\section*{How an accumulation layer responds to its contact}

\textbf{The question.} A thick, nearly intrinsic silicon layer is in equilibrium with an erbium silicide contact. How does the electron density at a chosen depth respond when the barrier is lowered, when it is raised, when the temperature rises, or when the permittivity of the semiconductor is larger? One quantity is changed at a time. Give the sign and a rough size first, then calculate.

\subsection*{1. The model}

Let $x$ run from the contact at $x=0$ into the semiconductor, let $q>0$ be the elementary charge, and let $\psi$ be the electrostatic potential with $\psi(0)=0$. The premises are:
\begin{itemize}
\item No current flows, and the layer is treated as a half-space whose field vanishes as $x\to\infty$.
\item Dopant and trap charges are left out. Holes are also left out until Section 5.
\item The contact fixes the barrier $\phi_B=E_c(0)-E_F$, and the electrons are nondegenerate, so $n_s=n(0)=N_c\,e^{-\phi_B/kT}$.
\end{itemize}

The reference case has these inputs:
\begin{itemize}
\item temperature 300 K;
\item relative permittivity 11.7, the compiled value for silicon at 300 K (Ioffe Institute);
\item an assumed barrier of 0.30 eV;
\item an assumed effective density of states $N_c=$ 3 × 10¹⁹ cm$^{-3}$ at the reference temperature.
\end{itemize}
The densities below are therefore those of a model contact. They are compared at two depths, 50 nm and 5000 nm.

\subsection*{2. The profile}

Boltzmann statistics gives $n=n_s e^{q\psi/kT}$, and Poisson's equation for the charge density $-qn$ reads $\psi''=qn/\varepsilon$. With $u=-q\psi/kT$,
\begin{equation}
u''=-\frac{e^{-u}}{L_s^2},\qquad L_s=\sqrt{\frac{\varepsilon kT}{q^2n_s}} .
\end{equation}
Multiplying by $u'$ and integrating once gives
\begin{equation}
\tfrac12 (u')^2=\frac{e^{-u}}{L_s^2}+C .
\end{equation}

\textbf{Pause.} What must $C$ be in a thick layer?

Since $u'\to0$ far from the contact, $e^{-u}$ tends to the constant $-CL_s^2$. If that constant were positive, $u''$ would tend to a nonzero value and $u'$ could not tend to zero. Hence $n\to0$ and $C=0$. Electrons thin out away from the contact, so $u'>0$ and
\begin{equation}
u'=\frac{\sqrt2}{L_s}\,e^{-u/2}
\quad\Longrightarrow\quad
e^{u/2}=1+\frac{x}{\sqrt2\,L_s} .
\end{equation}
The density is therefore
\begin{equation}
n(x)=\frac{n_s}{\left(1+x/a\right)^2},\qquad a=\sqrt2\,L_s .
\label{eq:profile}
\end{equation}
For $x\gg a$ it approaches
\begin{equation}
n(x)\to\frac{A}{x^2},\qquad A=n_sa^2=\frac{2\varepsilon kT}{q^2},
\label{eq:tail}
\end{equation}
from which the barrier has dropped out.

In the reference case $n_s=$ 2.74 × 10¹⁴ cm$^{-3}$ and $a=$ 349 nm. The density is 2.10 × 10¹⁴ cm$^{-3}$ at the shallow depth and 1.17 × 10¹² cm$^{-3}$ at the deep one. The latter is 0.874 of the limiting value $A/x^2$.

\subsection*{3. A rule for predicting responses}

Take the inverse square root of \eqref{eq:profile}:
\begin{equation}
\frac1{\sqrt{n(x)}}=\frac1{\sqrt{n_s}}+\frac{x}{\sqrt A} .
\label{eq:sum}
\end{equation}
The first term is set by the surface density, the second by the permittivity, the temperature and the depth. The share of the first term in the sum is
\begin{equation}
\sigma(x)=\frac{1}{1+x/a} .
\end{equation}
Now let a change multiply $n_s$ by $R_0$ and $A$ by $R_\infty$. Dividing the new sum \eqref{eq:sum} by the old one gives
\begin{equation}
\frac{n'(x)}{n(x)}=\left[\frac{\sigma}{\sqrt{R_0}}+\frac{1-\sigma}{\sqrt{R_\infty}}\right]^{-2},
\label{eq:response}
\end{equation}
where $\sigma$ is taken before the change. For small changes this becomes
\begin{equation}
\delta\ln n=\sigma\,\delta\ln n_s+(1-\sigma)\,\delta\ln A .
\label{eq:small}
\end{equation}
At the surface $\sigma=1$ and the response is $R_0$. Far away $\sigma\to0$ and the response is $R_\infty$. In the reference case $\sigma=$ 0.875 at the shallow depth and 0.0653 at the deep one.

\subsection*{4. Predict first}

\textbf{Change 1: the barrier is lowered to 0.24 eV.} Does the deep density rise by the same factor as the surface density?

\emph{Reasoning.} A lower barrier raises $n_s$ and leaves $A$ alone, so $R_0>1$ and $R_\infty=1$. The density rises at every finite depth, but the gain fades with depth. The added electrons near the contact strengthen the screening and shorten $a$, which takes back most of the gain at the deep point. There is also a ceiling: even for $R_0\to\infty$, equation \eqref{eq:response} gives at most $(1-\sigma)^{-2}$, which is 1.14 at the deep point.

\emph{Calculation.} The surface density is multiplied by $R_0=e^{(\phi_B-\phi_B')/kT}=$ 10.2. The factor is 6.27 at the shallow depth and 1.10 at the deep one.

\medskip
\textbf{Change 2: the barrier is raised to 0.36 eV.} This is an equal step the other way. Will the deep density fall by the factor by which it rose before?

\emph{Reasoning.} The sign reverses, but the sizes differ. Lowering the barrier can at most remove the first term from \eqref{eq:sum}, and at the deep point that term is a small share of the sum. Raising the barrier enlarges the same term, and the term has no upper limit. The fall must be the stronger response.

\emph{Calculation.} The surface density is multiplied by 0.0982 and the deep density by 0.765. The deep density thus falls by a factor of 1.31, compared with the rise by 1.10 in Change 1.

\medskip
\textbf{Change 3: the temperature is raised to 320 K.} Hold $\phi_B$ and $\varepsilon$ fixed, and let $N_c\propto T^{3/2}$, as for a parabolic band with fixed mass. The tail law \eqref{eq:tail} is proportional to $T$. Is that proportionality a safe prediction at the deep point?

\emph{Reasoning.} Both $n_s$ and $A$ rise, so the density rises everywhere. The size needs care because $n_s$ responds strongly:
\begin{equation}
\frac{d\ln n_s}{d\ln T}=\frac32+\frac{\phi_B}{kT},\qquad
\frac{d\ln A}{d\ln T}=1 .
\end{equation}
Inserting these in \eqref{eq:small} gives
\begin{equation}
\frac{d\ln n}{d\ln T}=1+\sigma\left(\frac12+\frac{\phi_B}{kT}\right).
\label{eq:temperature}
\end{equation}
A small $\sigma$ is not enough for a linear law. Its product with the bracket must be small too. At the deep point the exponent \eqref{eq:temperature} is 1.79, so the response exceeds proportionality to $T$.

\emph{Calculation.} Proportionality to $T$ would give a factor of 1.07. Equation \eqref{eq:response} gives 1.11 at the deep point, 2.03 at the shallow point and 2.28 at the surface.

\medskip
\textbf{Change 4: the permittivity is multiplied by 1.5.} This describes a model semiconductor with the same $N_c$, barrier and temperature. Where is the response largest?

\emph{Reasoning.} The contact still fixes $n_s$, so $R_0=1$. A larger permittivity weakens the field produced by a given charge, and the layer spreads further. Here $R_\infty>1$: the density rises for every $x>0$, and the response grows with depth. This is the reverse of the pattern in Change 1.

\emph{Calculation.} The factor is 1.05 at the shallow depth and 1.46 at the deep one. It approaches 1.5 as $x\to\infty$.

\subsection*{5. Do holes alter the answers?}

In intrinsic material the electron density cannot fall to zero; it tends to $n_i$. To include holes, use $p=n_i^2/n$ and set $v=\ln(n/n_i)$. Poisson's equation becomes
\begin{equation}
v''=\frac{2\sinh v}{L_i^2},\qquad L_i=\sqrt{\frac{\varepsilon kT}{q^2n_i}} .
\end{equation}
With $v$ and $v'$ vanishing far away, one integration gives $v'=-(2\sqrt2/L_i)\sinh(v/2)$, and a second gives
\begin{equation}
n(x)=n_i\coth^2\!\left(\frac{x}{\sqrt2L_i}+z_0\right),\qquad
\tanh z_0=\sqrt{\frac{n_i}{n_s}} .
\label{eq:coth}
\end{equation}

\textbf{Pause.} When does this return the algebraic profile?

When the argument is small, $\coth z\to1/z$ and $z_0\to L_s/L_i$, which reproduces \eqref{eq:profile}. The inverse-square tail therefore belongs to the window $\sqrt2L_s\ll x\ll\sqrt2L_i$. Beyond it the density levels off at $n_i$.

Assume $n_i=$ 10¹⁰ cm$^{-3}$ at 300 K. Then $\sqrt2L_i=$ 5.78 × 10⁴ nm, and holes raise the calculated deep density by 0.57 percent. For 320 K, scale $n_i$ as $T^{3/2}e^{-E_g/2kT}$ with the compiled gap of 1.12 eV (Wing 2021, 300 K) held fixed. The correction is then 2.2 percent.

\subsection*{6. Compare your predictions}

Each entry is the new electron density divided by the reference density. The last column uses \eqref{eq:coth} both before and after the change, with $n_i$ unchanged except in the temperature row.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & surface & 50 nm & 5000 nm & 5000 nm, with holes\\
\hline
Barrier lowered & 10.2 & 6.27 & 1.10 & 1.10\\
Barrier raised & 0.0982 & 0.118 & 0.765 & 0.767\\
Temperature raised & 2.28 & 2.03 & 1.11 & 1.13\\
Permittivity raised & 1 & 1.05 & 1.46 & 1.45\\
\hline
\end{tabular}
\end{center}

Holes leave the sign of all four deep responses unchanged.

The plot below follows the four density ratios through the layer, calculated without holes; in each case the other quantities keep their reference values, 300 K, 0.30 eV and relative permittivity 11.7. Both barrier responses are strongest near the contact and fade towards 1 with depth, while the permittivity response starts near 1 and grows towards 1.5. The temperature response also weakens with depth, but it levels off towards 1.07 instead of 1.

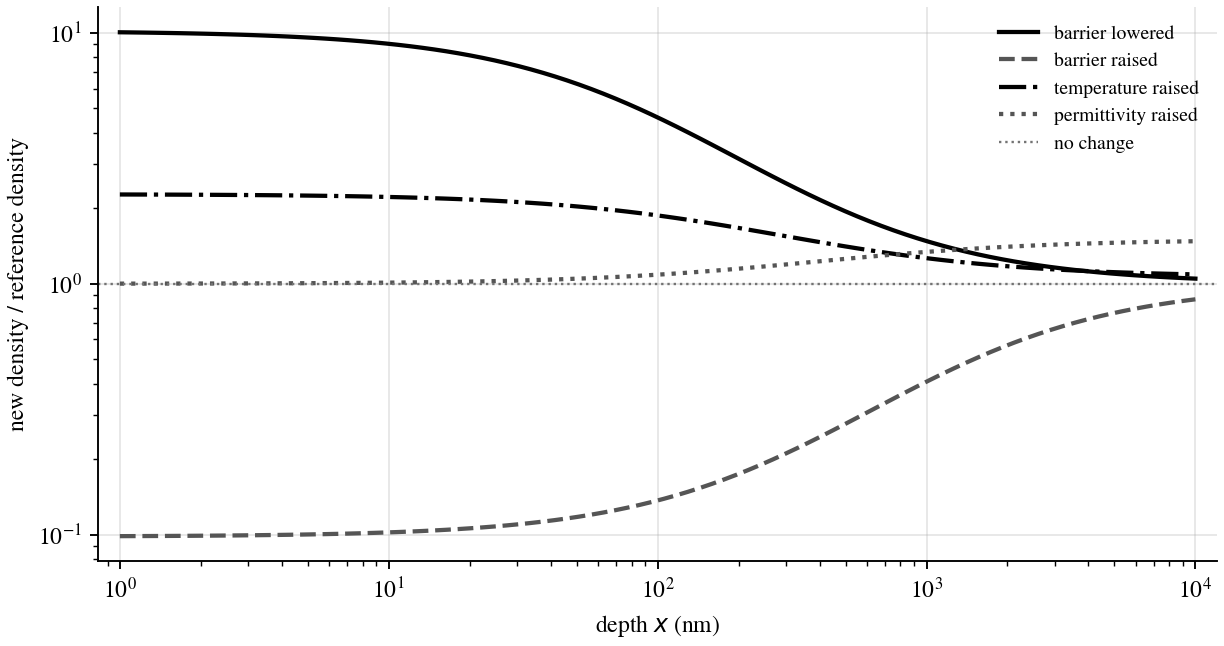

\textbf{One last prediction.} How does the total number of electrons per area in the layer respond to Change 1? Use the model without holes.

Integrating \eqref{eq:profile} gives
\begin{equation}
N=\int_0^\infty n\,dx=n_sa=\sqrt{n_sA},\qquad
\frac{N'}{N}=\sqrt{R_0R_\infty} .
\end{equation}
With $R_\infty=1$, the total grows as the square root of the surface density, here by a factor of 3.19. The layer becomes denser at the contact and thinner at the same time. The reference value is $N=$ 9.57 × 10⁹ cm$^{-2}$, of which the fraction $\sigma(x)$ lies beyond depth $x$. The weight that measures the influence of the surface density at a given depth is thus also the share of the layer's electrons that lie deeper.